## Appendix: Response of the optimum ZnO interlayer thickness between a metal and WS₂

### Model and optimum

A ZnO layer of thickness $d\ge 0$, treated as continuous, lowers the electron barrier at the WS₂ contact to $\Phi(d)=\Phi_0e^{-d/a}$ and multiplies the transmission by $e^{-2\kappa d}$. With a prefactor $\rho_0$ independent of $d$, the contact resistivity is

$$\rho(d)=\rho_0\exp\!\left[\frac{\Phi_0e^{-d/a}}{k_BT}+2\kappa d\right].$$

Its logarithm has the slope $2\kappa-G(d)$, where

$$G(d)=\frac{\Phi_0}{a\,k_BT}\,e^{-d/a}$$

is the gain from depinning per unit thickness and $2\kappa$ is the tunnelling cost. Since $G$ falls with $d$, a point where $G=2\kappa$ is the single minimum:

$$d_{\rm opt}=a\ln\frac{\Phi_0}{2\kappa a\,k_BT}\quad\text{if }\Phi_0>2\kappa a\,k_BT .$$

Otherwise the slope is positive for all $d>0$, and $d_{\rm opt}=0$.

For a rectangular tunnel barrier of height $U$, $\kappa=\sqrt{2mU}/\hbar$. The mass is $m=$ 0.24 $m_e$ (ZnO, compiled value, Karazhanov 2005). The reference case has $T=$ 300 K and the assumed parameters $\Phi_0=$ 0.4 eV, $a=$ 0.5 nm and $U=$ 0.3 eV. These give $\kappa=$ 1.37 nm⁻¹ and $d_{\rm opt}=$ 1.21 nm.

### Question

Each change below is made alone, starting from the reference case. In which direction does $d_{\rm opt}$ move, and how far?

1. $T$ rises to 400 K.
2. $\Phi_0$ is halved to 0.2 eV.
3. $U$ is quadrupled to 1.2 eV.
4. $a$ is doubled to 1.0 nm.
5. $\Phi_0$ drops to 0.02 eV.

### Reasoning

**Changes 1 and 2** reduce the gain $G$ at every thickness, so the optimum becomes thinner. Dividing $G$ by a factor $r$ requires $e^{-d/a}$ to grow by $r$ to restore the balance, which shifts the optimum by $-a\ln r$. Here $r$ is the temperature ratio in change 1 and 2 in change 2.

**Change 3** doubles $\kappa$, because $\kappa\propto\sqrt U$. Doubling the cost shifts the balance as much as halving the gain: again $-a\ln2$.

**Change 4** has two opposing effects: the initial gain is halved, but it decays more slowly. At the old optimum, $G$ is multiplied by $\tfrac12e^{d_{\rm opt}/2a}$. This factor exceeds 1 if $d_{\rm opt}/a>2\ln2$. The reference ratio, 2.42, meets this condition, so the optimum becomes thicker. Inserting $2a$ into the result gives the shift $d_{\rm opt}-2a\ln2$, with $d_{\rm opt}$ and $a$ at their reference values.

The balance $G=2\kappa$ behind changes 2, 3 and 4 is plotted as gain curves crossing horizontal cost lines, at $T=$ 300 K and with all parameters not named in a label at their reference values. Halving $\Phi_0$ lowers the whole gain curve and quadrupling $U$ raises the cost line, and both move the crossing to the same smaller thickness. With doubled $a$ the gain starts lower but falls more slowly, so it overtakes the reference curve before reaching the reference cost line and meets that line at a larger thickness.

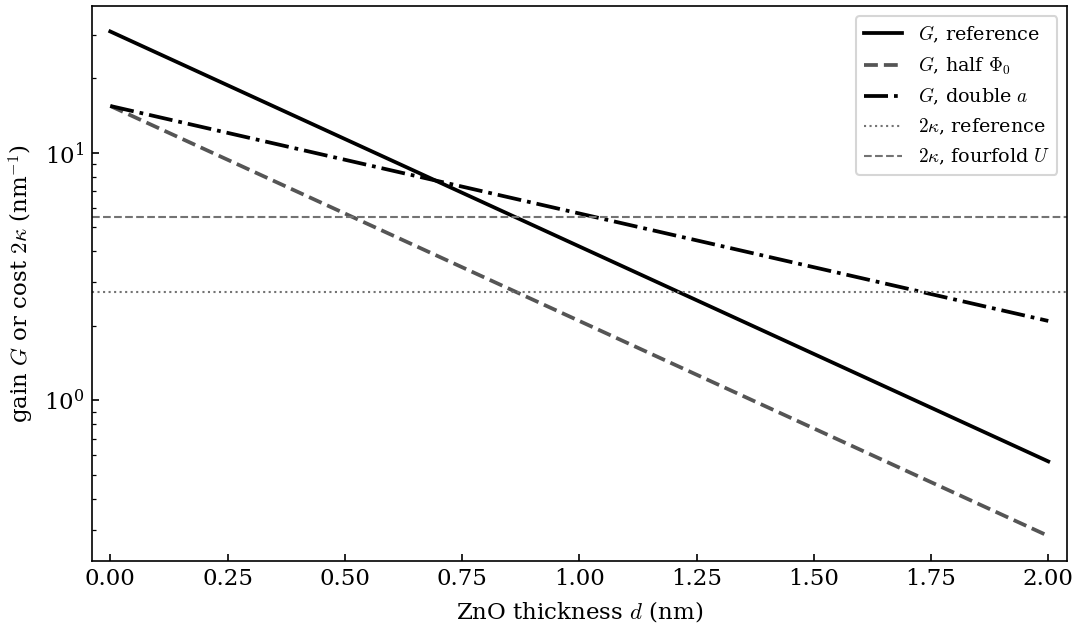

**Change 5** must be compared with the threshold $2\kappa a\,k_BT=$ 35.5 meV. The new $\Phi_0$ lies below it, so the best layer is no layer.

### Calculation

At an optimum with $d_{\rm opt}>0$, the condition $G=2\kappa$ leaves the barrier $\Phi(d_{\rm opt})=2\kappa a\,k_BT$. Without a layer, the barrier is $\Phi_0$.

| Case | $d_{\rm opt}$ (nm) | Shift (nm) | Remaining barrier (meV) |
|---|---:|---:|---:|
| Reference | 1.21 | – | 35.5 |
| 1. Higher $T$ | 1.07 | −0.144 | 47.4 |
| 2. Half $\Phi_0$ | 0.864 | −0.347 | 35.5 |
| 3. Fourfold $U$ | 0.864 | −0.347 | 71.1 |
| 4. Double $a$ | 1.73 | 0.517 | 71.1 |
| 5. $\Phi_0$ below threshold | 0 | −1.21 | 20 |

Changes 2 and 3 give the same thickness but different contacts: halving $\Phi_0$ leaves the remaining barrier at its reference value, whereas quadrupling $U$ doubles it.